# Moments of a vibronic band and the coth law of its width

In the model used here, an optical band of a point defect gets its width from the coupling of the electronic transition to vibrations. With linear coupling to vibrations of one frequency $\omega$, the absorption shape function has the mean $M_1$, the variance $M_2$ and the third central moment $M_3$

$$M_1=E_{\rm ZPL}+S\hbar\omega,\qquad M_2=S(\hbar\omega)^2\coth\frac{\hbar\omega}{2kT},\qquad M_3=S(\hbar\omega)^3 .$$

These are the first three cumulants. $E_{\rm ZPL}$ is the energy of the zero-phonon line and $S$ is the Huang–Rhys factor. A Gaussian with the variance $M_2$ has the full width at half maximum

$$\Gamma(T)=\sqrt{8\ln 2}\;\hbar\omega\,\sqrt{S\coth\frac{\hbar\omega}{2kT}} .$$

The three moments hold for every $S$ and $T$ within the model. The expression for $\Gamma$ needs a further step, the approach of the band to a Gaussian, which is derived below.

## The smallest model

Take an electron trap in a gate oxide, reduced to two electronic levels and one vibrational mode. The ground level $g$ and the excited level $e$ have the vibrational Hamiltonians

$$H_g=\hbar\omega\left(a^\dagger a+\tfrac12\right),\qquad H_e=E_{\rm ZPL}+S\hbar\omega+H_g-\sqrt S\,\hbar\omega\,q,\qquad q=a+a^\dagger .$$

The coupling is linear in the coordinate $q$. Completing the square gives

$$H_e=E_{\rm ZPL}+\hbar\omega\left[(a^\dagger-\sqrt S)(a-\sqrt S)+\tfrac12\right].$$

So the excited level has the same oscillator with a displaced minimum. Its energies are $E_{\rm ZPL}+\hbar\omega(m+\frac12)$, and the transition between the two lowest vibrational states costs $E_{\rm ZPL}$. At $q=0$, the minimum of the ground level, the two potentials differ by $E_{\rm ZPL}+S\hbar\omega$.

Three more premises complete the model:

- The transition dipole does not depend on $q$ (Condon approximation).
- The mode is in thermal equilibrium in the ground level, with $p_n=(1-e^{-\theta})e^{-n\theta}$ and $\theta=\hbar\omega/kT$.
- $E_{\rm ZPL}$, $S$ and $\omega$ do not depend on temperature.

Let $|n\rangle$ be the states of $H_g$ and $|\tilde m\rangle$ those of $H_e$. The normalised shape function is

$$F(E)=\sum_{n,m}p_n\,|\langle\tilde m|n\rangle|^2\,\delta\big(E-E_{\rm ZPL}-(m-n)\hbar\omega\big).$$

The numbers on this page use assumed parameters: $\hbar\omega=$ 40 meV, $S=$ 20 and $E_{\rm ZPL}=$ 2.0 eV. They describe the model trap, not a particular oxide.

## Moments, one initial state at a time

Fix the initial state $|n\rangle$, with energy $E_n=\hbar\omega(n+\frac12)$. Because the states $|\tilde m\rangle$ are complete, the sum over final states turns into an expectation value:

$$\sum_m|\langle\tilde m|n\rangle|^2\,(E_{\tilde m}-E_n-M_1)^k=\langle n|B_n^k|n\rangle,\qquad B_n=H_e-E_n-M_1 .$$

With $M_1=E_{\rm ZPL}+S\hbar\omega$ the operator is

$$B_n=\hbar\omega\,(a^\dagger a-n)-\sqrt S\,\hbar\omega\,q .$$

Its first term gives zero on $|n\rangle$, hence $B_n|n\rangle=-\sqrt S\,\hbar\omega\,q|n\rangle$. The coordinate acts as

$$q|n\rangle=\sqrt n\,|n-1\rangle+\sqrt{n+1}\,|n+1\rangle .$$

**First moment.** $\langle n|q|n\rangle=0$, so $\langle n|B_n|n\rangle=0$. Each initial state therefore gives a band centred at the same energy $M_1$.

**Second moment.** The squared length of $B_n|n\rangle$ is

$$\langle n|B_n^2|n\rangle=S(\hbar\omega)^2(2n+1).$$

**Third moment.** Letting the outer two factors act on $|n\rangle$ leaves

$$\langle n|B_n^3|n\rangle=S(\hbar\omega)^2\,\langle n|q\,B_n\,q|n\rangle .$$

The part of $B_n$ proportional to $q$ contributes $\langle n|q^3|n\rangle$, which is zero by parity. The other part weighs the component $|n+1\rangle$ with $+\hbar\omega$ and the component $|n-1\rangle$ with $-\hbar\omega$:

$$\langle n|B_n^3|n\rangle=S(\hbar\omega)^3\,[(n+1)-n]=S(\hbar\omega)^3 .$$

**Thermal average.** All initial states share the centre $M_1$, so the central moments of the whole band are the averages of those above. The mean occupation is $\bar n=1/(e^\theta-1)$, and

$$2\bar n+1=\frac{e^\theta+1}{e^\theta-1}=\coth\frac{\theta}{2}.$$

This gives the stated $M_2$. The first and third moments do not depend on $n$, so they do not depend on temperature either.

## All lines in closed form

The half-width depends on the whole profile, so the line weights are needed too. Define $D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a)$. Then $H_e=E_{\rm ZPL}+D(\sqrt S)\,H_g\,D^\dagger(\sqrt S)$. With $\tau=s\hbar\omega$, the characteristic function of the band is

$$\chi(s)=\int F(E)\,e^{isE}\,dE=\left\langle e^{-isH_g}e^{isH_e}\right\rangle=e^{isE_{\rm ZPL}}\left\langle D(\sqrt S\,e^{-i\tau})\,D(-\sqrt S)\right\rangle .$$

Two standard identities evaluate the average:

$$D(\alpha)D(\beta)=D(\alpha+\beta)\,e^{(\alpha\beta^*-\alpha^*\beta)/2},\qquad \langle D(\gamma)\rangle=e^{-|\gamma|^2(\bar n+1/2)} .$$

The first supplies the phase factor $e^{iS\sin\tau}$. In the second, $|\gamma|^2=2S(1-\cos\tau)$. Together they give

$$\ln\chi(s)=isE_{\rm ZPL}+S(\bar n+1)(e^{i\tau}-1)+S\bar n\,(e^{-i\tau}-1).$$

This is the logarithm for a difference of two independent Poisson variables with means $S(\bar n+1)$ and $S\bar n$. The net number of quanta $p=m-n$ has this distribution. Summing over all pairs of Poisson values with difference $p$ produces the series of the modified Bessel function $I_p$, so for $T>0$ the line at $E_{\rm ZPL}+p\hbar\omega$ has the weight

$$W_p=e^{-S(2\bar n+1)}\left(\frac{\bar n+1}{\bar n}\right)^{p/2}I_{|p|}\!\left(2S\sqrt{\bar n(\bar n+1)}\right).$$

Expanding $\ln\chi$ in powers of $is$ gives every cumulant. For order $j\ge2$,

$$\kappa_j=S(\hbar\omega)^j\left[(\bar n+1)+(-1)^j\,\bar n\right].$$

Even orders carry the factor $\coth(\theta/2)$ and odd orders do not. The cases $j=2$ and $j=3$ repeat $M_2$ and $M_3$.

## Comparison with the general statement

The table sets sums over the lines $W_p$ at 300 K beside the general formulas. Energies are in units of $\hbar\omega$ and are counted from $E_{\rm ZPL}$.

| Quantity | Sum over lines | General formula |
|---|---|---|
| total weight | 1.0000 | 1 |
| mean | 20.000 | $S=$ 20 |
| variance | 30.815 | $S\coth(\theta/2)=$ 30.815 |
| third central moment | 20.000 | $S=$ 20 |

The statement extends to many modes. Let mode $i$ have frequency $\omega_i$ and Huang–Rhys factor $S_i$, and let the transition neither change the frequencies nor mix the modes. Thermal weights and overlaps then factorise, so $E-E_{\rm ZPL}$ is a sum of independent contributions and their cumulants add:

$$M_1=E_{\rm ZPL}+\sum_iS_i\hbar\omega_i,\qquad M_2=\sum_iS_i(\hbar\omega_i)^2\coth\frac{\hbar\omega_i}{2kT},\qquad M_3=\sum_iS_i(\hbar\omega_i)^3 .$$

If all frequencies equal $\omega$, these sums reduce to the one-mode formulas with $S=\sum_iS_i$. The single mode thus reproduces the full result for one frequency.

## From the variance to the half-width

Measure the energy from the mean in units of the standard deviation, $u=(E-M_1)/\sqrt{M_2}$. The characteristic function of $u$ follows from $\ln\chi$ with $\tau=y/\sqrt{S\coth(\theta/2)}$, where $y$ is the variable conjugate to $u$:

$$\ln\langle e^{iyu}\rangle=S(\bar n+1)(e^{i\tau}-1-i\tau)+S\bar n\,(e^{-i\tau}-1+i\tau).$$

The quadratic terms add up to $-y^2/2$. Since $|e^{i\tau}-1-i\tau+\tau^2/2|\le|\tau|^3/6$, the remainder obeys

$$\left|\ln\langle e^{iyu}\rangle+\frac{y^2}{2}\right|\le\frac{|y|^3}{6\sqrt{S\coth(\theta/2)}} .$$

It vanishes for each $y$ when $S\coth(\theta/2)\to\infty$. By Lévy's continuity theorem, the distribution of $u$ then tends to the standard Gaussian. Strong coupling brings the band to this limit, and so does high temperature at fixed $S$. A Gaussian falls to half its maximum at $u=\pm\sqrt{2\ln2}$, which turns the variance into $\Gamma=\sqrt{8\ln2}\,\sqrt{M_2}$.

At finite $S$ the spectrum is a set of sharp lines, and a half-width refers to their envelope. One smooth envelope results from letting $p$ in $W_p$ take real values. For the model trap at 300 K:

- the envelope has a full width at half maximum of 520.8 meV;
- the Gaussian formula gives 522.9 meV;
- the ratio of the first to the second is 0.9961.

The maximum of this envelope lies 13.1 meV below the mean $M_1$. For this reason a peak position should not be inserted for $M_1$ without a correction.

## The width between low and high temperature

At low temperature $\coth(\theta/2)\to1$, and the width tends to

$$\Gamma_0=\sqrt{8\ln2}\;\hbar\omega\sqrt S .$$

This remainder comes from the zero-point motion in the ground level. For the model trap $\Gamma_0$ is 421 meV. At 4 K the variance exceeds its zero-temperature value by the fraction $2\bar n=$ 8.0 × 10⁻⁵¹.

At high temperature the expansion $\theta\coth(\theta/2)=2+\theta^2/6+\dots$ gives

$$\Gamma=\sqrt{8\ln2}\,\sqrt{2S\hbar\omega\,kT}\left(1+\frac{\theta^2}{24}+\dots\right),$$

so the leading term grows as $\sqrt T$. The low- and high-temperature asymptotes cross at $\theta=2$, that is at $T=\hbar\omega/2k$, which is 232 K here.

The plot below shows $\Gamma(T)$ for the model trap, with $\hbar\omega=$ 40 meV and $S=$ 20 held fixed, together with the two asymptotes. The width stays above both and is furthest from the higher of the two where they cross, exceeding their common value there by 15 %.

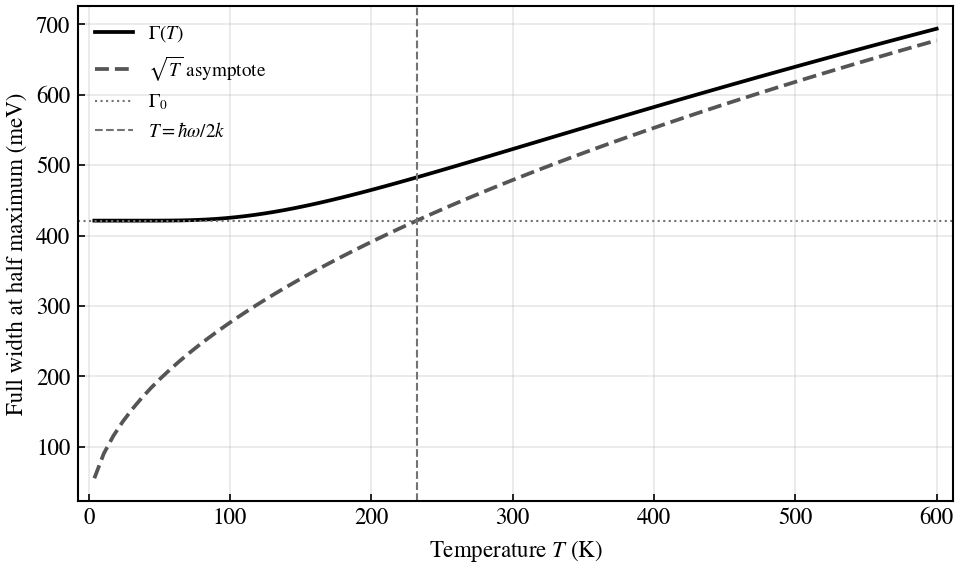

The local exponent shows how far the square-root law has developed:

$$\nu=\frac{d\ln\Gamma}{d\ln T}=\frac{\theta}{2\sinh\theta} .$$

It rises from 0 towards $\frac12$. The skewness $M_3/M_2^{3/2}=S^{-1/2}\coth^{-3/2}(\theta/2)$ falls with temperature, because $M_3$ stays constant while $M_2$ grows.

| $T$ (K) | $\coth(\theta/2)$ | $\sqrt{M_2}$ (meV) | $\Gamma$ (meV) | skewness | $\nu$ |
|---|---|---|---|---|---|
| 4 | 1.000 | 179 | 421 | 0.224 | 4.6 × 10⁻⁴⁹ |
| 77 | 1.005 | 179 | 422 | 0.222 | 0.015 |
| 150 | 1.095 | 187 | 441 | 0.195 | 0.14 |
| 300 | 1.541 | 222 | 523 | 0.117 | 0.34 |
| 500 | 2.307 | 272 | 640 | 0.0638 | 0.43 |

At 500 K the ratio of $\Gamma$ to its $\sqrt T$ asymptote is 1.035. The value agrees with the asymptote more closely than the slope does: $\nu$ is still below $\frac12$.

## Reading the parameters from two widths

Suppose the band is Gaussian and one frequency dominates. Take one width $\Gamma_0$ at a temperature where $\coth(\theta/2)$ equals 1 to the accuracy needed, and a second width $\Gamma_1$ at $T_1$. The ratio removes $S$:

$$\coth\frac{\hbar\omega}{2kT_1}=\left(\frac{\Gamma_1}{\Gamma_0}\right)^2
\quad\Rightarrow\quad
\hbar\omega=2kT_1\,\operatorname{artanh}\left(\frac{\Gamma_0}{\Gamma_1}\right)^2,\qquad
S=\frac{1}{8\ln2}\left(\frac{\Gamma_0}{\hbar\omega}\right)^2 .$$

As an exercise with made-up readings, let the width be 0.35 eV at 4 K and 0.45 eV at 300 K. The formulas give $\hbar\omega=$ 36.2 meV and $S=$ 16.8. These values describe the made-up band, not the model trap used above.

## Divide by the photon energy first

The moments belong to $F(E)$. If the refractive index and the local-field factor are constant across the band, the absorption coefficient is proportional to $E\,F(E)$. Its mean is

$$\frac{\int E^2F\,dE}{\int E\,F\,dE}=\frac{M_1^2+M_2}{M_1}=M_1+\frac{M_2}{M_1}.$$

The extra term carries the coth factor. For the model trap, the mean of the undivided spectrum moves up by 14.9 meV between 4 K and 500 K, although $M_1$ is constant. Dividing the absorption coefficient by $E$ before taking moments removes this drift.